# Appendix. The Coulomb-modified effective-range expansion for s waves

## A.1 Premises and conventions

Two distinguishable particles with charges $Z_1e$ and $Z_2e$ and reduced mass $\mu$ scatter nonrelativistically, without spin-dependent forces, at orbital angular momentum $l=0$ and energy $E=\hbar^2k^2/2\mu$, with $k>0$. They interact through the Coulomb potential and a real, local, energy-independent potential $V(r)$ that is bounded, piecewise continuous and zero for $r>R$. A hard core of radius $r_c\le R$ may be present; $r_c=0$ means that there is none. Define

$$\kappa=\frac{\mu Z_1Z_2e^2}{4\pi\varepsilon_0\hbar^2}\neq0,\qquad \eta=\frac{\kappa}{k},\tag{A1}$$

so that $\kappa>0$ for repulsion and $\kappa<0$ for attraction. The reduced radial function obeys

$$u''+\left[k^2-\frac{2\kappa}{r}-\frac{2\mu V}{\hbar^2}\right]u=0,\qquad u(r_c)=0.\tag{A2}$$

For $r>R$ this is the Coulomb equation

$$f''+\left[k^2-\frac{2\kappa}{r}\right]f=0,\tag{A3}$$

whose real solutions $F$ and $G$ are fixed by

$$G+iF\sim\exp\left[i\left(kr-\eta\ln 2kr+\sigma_0\right)\right]\quad(r\to\infty),\qquad \sigma_0=\arg\Gamma(1+i\eta).\tag{A4}$$

The phase shift $\delta_0$, measured from the Coulomb phase $\sigma_0$, is defined modulo $\pi$ by

$$u\propto F\cos\delta_0+G\sin\delta_0\qquad(r\ge R).\tag{A5}$$

With $\psi$ the digamma function and $|\Gamma(1+i\eta)|^2=\pi\eta/\sinh\pi\eta$, put

$$C_0=e^{-\pi\eta/2}|\Gamma(1+i\eta)|,\qquad C_0^2=\frac{2\pi\eta}{e^{2\pi\eta}-1},\qquad h(\eta)=\operatorname{Re}\psi(i\eta)-\ln|\eta|.\tag{A6}$$

The function to be expanded in powers of $k^2$ is

$$\mathcal K=C_0^2\,k\cot\delta_0+2k\eta\,h(\eta).\tag{A7}$$

Below, $\gamma$ is Euler's constant, $W[f,g]=fg'-f'g$ is the Wronskian, and a bar marks a solution at $k=0$.

## A.2 Two Coulomb solutions that are entire in $k^2$

We seek solutions of (A3) of the form

$$\varphi=\sum_{n\ge0}b_nr^n,\qquad \chi=2\kappa L(r)\,\varphi+\sum_{n\ge0}c_nr^n,\qquad L(r)=\ln(2|\kappa|r)+2\gamma-1,\tag{A8}$$

with the energy-independent starting values $b_0=0$, $b_1=1$, $c_0=1$, $c_1=0$. If $\varphi$ solves (A3), the operator in (A3) turns $L\varphi$ into $2\varphi'/r-\varphi/r^2=\sum(2n-1)b_nr^{n-2}$. The terms in $1/r$ then cancel by the choice of starting values, and the terms in $r^{n-2}$ with $n\ge2$ give

$$\begin{aligned}n(n-1)\,b_n&=2\kappa b_{n-1}-k^2b_{n-2},\\ n(n-1)\,c_n&=2\kappa c_{n-1}-k^2c_{n-2}-2\kappa(2n-1)b_n.\end{aligned}\tag{A9}$$

Every coefficient is thus a polynomial in $k^2$.

Fix a length $\rho$ and a complex disc $|k^2|\le\Lambda$. Once $n(n-1)>2(2|\kappa|\rho+\Lambda\rho^2)$, the number $|b_n|\rho^n$ is at most half the larger of its two predecessors, so these numbers are bounded uniformly on the disc. The same inequality holds for $|c_n|\rho^n$ with a bounded term added, so that sequence is bounded too. For $r<\rho$ both series and their $r$-derivatives therefore converge uniformly on the disc. Since $\rho$ and $\Lambda$ are arbitrary, Weierstrass's theorem shows that $\varphi$, $\chi$, $\varphi'$ and $\chi'$ are entire functions of $k^2$ at each $r>0$.

Near the origin

$$\varphi=r+O(r^2),\qquad \chi=1+2\kappa rL(r)+O(r^2\ln r).\tag{A10}$$

The Wronskian of two solutions of (A3) is constant, and the limit $r\to0$ gives $W[\chi,\varphi]=1$. Hence $\chi$ and $\varphi$ form a basis.

## A.3 The functions $F$ and $G$ in this basis

The substitution $z=-2ikr$, $f=e^{ikr}z\,g(z)$ turns (A3) into Kummer's equation

$$z\frac{d^2g}{dz^2}+(2-z)\frac{dg}{dz}-\alpha g=0,\qquad \alpha=1+i\eta.$$

Its regular solution $M$ gives $\varphi=re^{ikr}M(\alpha,2,z)$. Its Tricomi solution $U$ has, for $|\arg z|<\pi$, the standard limiting forms

$$\begin{aligned}zU(\alpha,2,z)&\sim z^{1-\alpha}&&(z\to\infty),\\ \Gamma(\alpha)\,zU(\alpha,2,z)&=1+(\alpha-1)z\left[\ln z+\psi(\alpha)+2\gamma-1\right]+O(z^2\ln z)&&(z\to0).\end{aligned}$$

Here $\ln z=\ln2kr-i\pi/2$, so $z^{1-\alpha}=e^{-\pi\eta/2}e^{-i\eta\ln2kr}$. Comparison with (A4) yields

$$G+iF=e^{\pi\eta/2+i\sigma_0}\,e^{ikr}\,zU(\alpha,2,z).$$

By (A6), $e^{\pi\eta/2+i\sigma_0}=\Gamma(\alpha)/C_0$. Also $(\alpha-1)z=2\kappa r$ and $\ln2kr=\ln(2|\kappa|r)-\ln|\eta|$. The small-$z$ form, multiplied by $e^{ikr}=1+ikr+O(r^2)$, then becomes

$$C_0(G+iF)=1+2\kappa rL(r)+Br+O(r^2\ln r),\qquad B=ik+2\kappa\left[\psi(1+i\eta)-\ln|\eta|-\frac{i\pi}{2}\right].$$

By (A10), the solution of (A3) that begins in this way is $\chi+B\varphi$.

The recurrence $\psi(1+i\eta)=\psi(i\eta)+1/(i\eta)$ leaves the real part unchanged, so $\operatorname{Re}B=2\kappa h$. The reflection formula gives $\operatorname{Im}\psi(1+i\eta)=\frac{\pi}{2}\coth\pi\eta-\frac{1}{2\eta}$, so

$$\operatorname{Im}B=\pi\kappa\,(\coth\pi\eta-1)=kC_0^2.$$

Since $\varphi$ and $\chi$ are real for real $k$, separating real and imaginary parts gives

$$F=kC_0\,\varphi,\qquad G=\frac{\chi+2\kappa h\,\varphi}{C_0}.\tag{A11}$$

Inserting (A11) into (A5) and multiplying by $C_0/\sin\delta_0$, for $\sin\delta_0\ne0$, we find that the exterior solution is proportional to

$$v=C_0\,(G+F\cot\delta_0)=\chi+\mathcal K\varphi,\tag{A12}$$

with $\mathcal K$ the combination (A7).

## A.4 Matching and the expansion

Let $w$ solve (A2) with $w(r_c)=0$ and $w'(r_c)=1$. It obeys the Volterra equation

$$w(r)=r-r_c+\int_{r_c}^r(r-s)\left[\frac{2\kappa}{s}+\frac{2\mu V(s)}{\hbar^2}-k^2\right]w(s)\,ds.$$

Each iterate is a polynomial in $k^2$. Because $s$ times the bracket is bounded for $s\le R$, the iteration converges uniformly on every disc in $k^2$. Thus $w(R)$ and $w'(R)$ are entire in $k^2$.

For $r\ge R$ write $w=D\chi+N\varphi$. Continuity of $w$ and $w'$, together with $W[\chi,\varphi]=1$, fixes the coefficients, and comparison with (A12) gives

$$\mathcal K=\frac{N(k^2)}{D(k^2)},\qquad N=W[\chi,w]_{r=R},\qquad D=W[w,\varphi]_{r=R}.\tag{A13}$$

Both $N$ and $D$ are entire. They have no common zero, since $w$ does not vanish identically. Hence $\mathcal K$ is meromorphic in $k^2$, with its poles at the zeros of $D$.

We add the premise $D(0)\ne0$, which says that the zero-energy solution is not a multiple of $\bar\varphi$ outside $R$. Then $\mathcal K$ has a Taylor series with real coefficients:

$$\boxed{\,C_0^2\,k\cot\delta_0+2k\eta\,h(\eta)=-\frac1a+\frac12r_0k^2+O(k^4)\,}\tag{A14}$$

This defines the Coulomb-modified scattering length $a$ and effective range $r_0$. The series holds for either sign of $\kappa$ and converges in the disc that reaches to the zero of $D(k^2)$ nearest the origin.

## A.5 The effective range as an integral

Normalize the solution of (A2) as $u=w/D$, with $u=0$ inside the core. Then $u=v$ for $r\ge R$, where $v=\chi+\mathcal K\varphi$ is defined down to $r=0$. Equations (A3) and (A2), taken at $k^2$ and at zero energy, give

$$\frac{d}{dr}W[v,\bar v]=k^2v\bar v,\qquad \frac{d}{dr}W[u,\bar u]=k^2u\bar u.$$

The two Wronskians are equal at $R$, and the second vanishes at $r_c$. For the first, (A10) shows that as $r\to0$

$$W[v,\bar v]=(v-\bar v)\,\bar v'-(v'-\bar v')\,\bar v\;\to\;-\left[\mathcal K(k^2)-\mathcal K(0)\right],$$

because $v-\bar v=O(r)$, $\bar v'=O(\ln r)$, and the term $2\kappa rL$ cancels in the difference. Integrating the first identity from $0$ to $R$ and the second from $r_c$ to $R$, and subtracting, gives

$$\mathcal K(k^2)-\mathcal K(0)=k^2\int_0^R(v\bar v-u\bar u)\,dr.$$

Division by $k^2$ and the limit $k\to0$ yield

$$r_0=2\int_0^R\left(\bar v^2-\bar u^2\right)dr,\qquad \bar v=\bar\chi-\frac{\bar\varphi}{a}.\tag{A15}$$

## A.6 The phase shift at threshold

Solving (A7) for the phase shift gives

$$\tan\delta_0=\frac{2\pi\kappa}{e^{2\pi\eta}-1}\;\frac{1}{\mathcal K-2\kappa h}.\tag{A16}$$

As $k\to0$, $|\eta|\to\infty$, and Stirling's series for $\psi$ gives $h=1/(12\eta^2)+O(\eta^{-4})$. Therefore $2\kappa h=k^2/(6\kappa)+O(k^4)$ and $\mathcal K-2\kappa h=-1/a+O(k^2)$.

For repulsion $\eta\to+\infty$. Provided $1/a\ne0$,

$$\tan\delta_0=-2\pi\kappa a\,e^{-2\pi\eta}\left[1+O(k^2)\right],\tag{A17}$$

so $\delta_0$ vanishes, modulo $\pi$, as $e^{-2\pi\eta}$.

For attraction $\eta\to-\infty$, the first factor in (A16) tends to $2\pi|\kappa|$, and

$$\cot\delta_0=-\frac{1}{2\pi|\kappa|a}+O(k^2).\tag{A18}$$

Since $1/a$ is finite, $\delta_0$ tends to a constant that is not a multiple of $\pi$.

## A.7 Illustration: a proton inside a hard sphere

For a hard sphere $r_c=R$, so $w(R)=0$ and $w'(R)=1$, and (A13) reduces to

$$\mathcal K=-\frac{\chi(R)}{\varphi(R)}.\tag{A19}$$

At $k=0$ the substitution $x=\sqrt{8|\kappa|r}$, $f=x\,y(x)$ turns (A3) into the modified Bessel equation of order 1 for $\kappa>0$ and into Bessel's equation of order 1 for $\kappa<0$. The solutions with the behaviour (A10) are

$$\begin{aligned}\bar\varphi&=\frac{2r}{x}I_1(x),&\bar\chi&=xK_1(x)&&(\kappa>0),\\ \bar\varphi&=\frac{2r}{x}J_1(x),&\bar\chi&=-\frac{\pi x}{2}Y_1(x)&&(\kappa<0).\end{aligned}$$

With $X=\sqrt{8|\kappa|R}$, and $J_1(X)\ne0$ in the attractive case, (A19) gives

$$\frac1a=4\kappa\,\frac{K_1(X)}{I_1(X)}\quad(\kappa>0),\qquad \frac1a=-2\pi|\kappa|\,\frac{Y_1(X)}{J_1(X)}\quad(\kappa<0).\tag{A20}$$

In (A15), $\bar u=0$ throughout the range of integration. The equation $\bar v''=2\kappa\bar v/r$ implies

$$\frac{d}{dr}\left[(1-2\kappa r)\,\bar v^2-2r\,\bar v\bar v'+r^2\bar v'^2\right]=-6\kappa\,\bar v^2.$$

The bracket tends to 1 at the origin. At $R$ we have $\bar v=0$, and $W[\bar v,\bar\varphi]=1$ gives $\bar v'=-1/\bar\varphi(R)$. Hence

$$r_0=\frac{1}{3\kappa}\left[1-\frac{R^2}{\bar\varphi(R)^2}\right].\tag{A21}$$

Take a fixed proton at the centre of a sphere with $R/a_B$ = 1, where $a_B$ is the Bohr radius. The projectile is a positron ($\kappa=1/a_B$) or an electron ($\kappa=-1/a_B$), so $X$ = 2.828. Equations (A20) and (A21) give

- for the positron, $a/a_B$ = 17.15 and $r_0/a_B$ = 0.2752;
- for the electron, $a/a_B$ = −0.2332 and $r_0/a_B$ = 3.829.

The poles of (A19) are the eigenvalues $k^2$ of (A3) on $0<r<R$ with $f=0$ at both ends. They are real because this problem is self-adjoint. They are positive by Sturm's oscillation theorem, because $I_1$ has no positive zero and $X$ lies below the first positive zero of $J_1$, 3.832. The lowest eigenvalue thus sets the radius of convergence: the series (A14) converges for $ka_B$ below 3.81 for the positron and below 2.18 for the electron.

The table compares $\mathcal K$ from (A19), summed with (A8) and (A9), with the two terms written out in (A14). The phase shifts follow from (A16) and are given in radians between $-\pi/2$ and $\pi/2$.

| Projectile | $ka_B$ | $\mathcal Ka_B$, (A19) | $\mathcal Ka_B$, two terms | $\delta_0$, (A19) | $\delta_0$, two terms |
|---|---|---|---|---|---|
| positron | 0.2 | −0.05281 | −0.05282 | −2.398 × 10⁻¹² | −2.398 × 10⁻¹² |
| positron | 0.5 | −0.02365 | −0.02392 | −3.293 × 10⁻⁴ | −3.280 × 10⁻⁴ |
| positron | 1 | 0.08374 | 0.07929 | −0.1109 | −0.1064 |
| electron | 0.2 | 4.365 | 4.365 | 0.9629 | 0.9629 |
| electron | 0.5 | 4.791 | 4.767 | 0.9151 | 0.9175 |
| electron | 1 | 6.662 | 6.203 | 0.7431 | 0.7777 |

For the positron at $ka_B$ = 0.2, the leading term of (A17) gives $\delta_0$ = −2.447 × 10⁻¹² rad. For the electron, (A18) and (A20) give the threshold limit $\tan\delta_0=J_1(X)/Y_1(X)$, that is, $\delta_0$ = 0.9719 rad. Both values lie within 3 per cent of the corresponding phase shifts at the lowest tabulated wave number.

How far above threshold do the two terms of (A14) reproduce the phase shift? The plot of $\delta_0$ against $ka_B$ for $R/a_B$ = 1 shows that they follow the full result (A19) closely up to about $ka_B$ = 1, starting from zero for the positron and from 0.9719 rad for the electron. Beyond that the curves separate, and at $ka_B$ = 2.18, where the electron's $\mathcal K$ has its first pole, its full phase shift passes through zero while the two-term value stays positive.

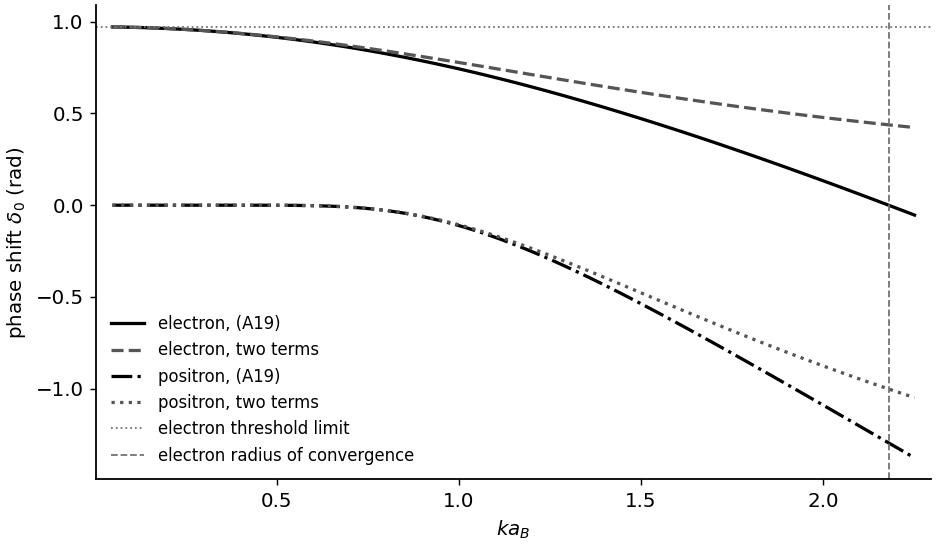

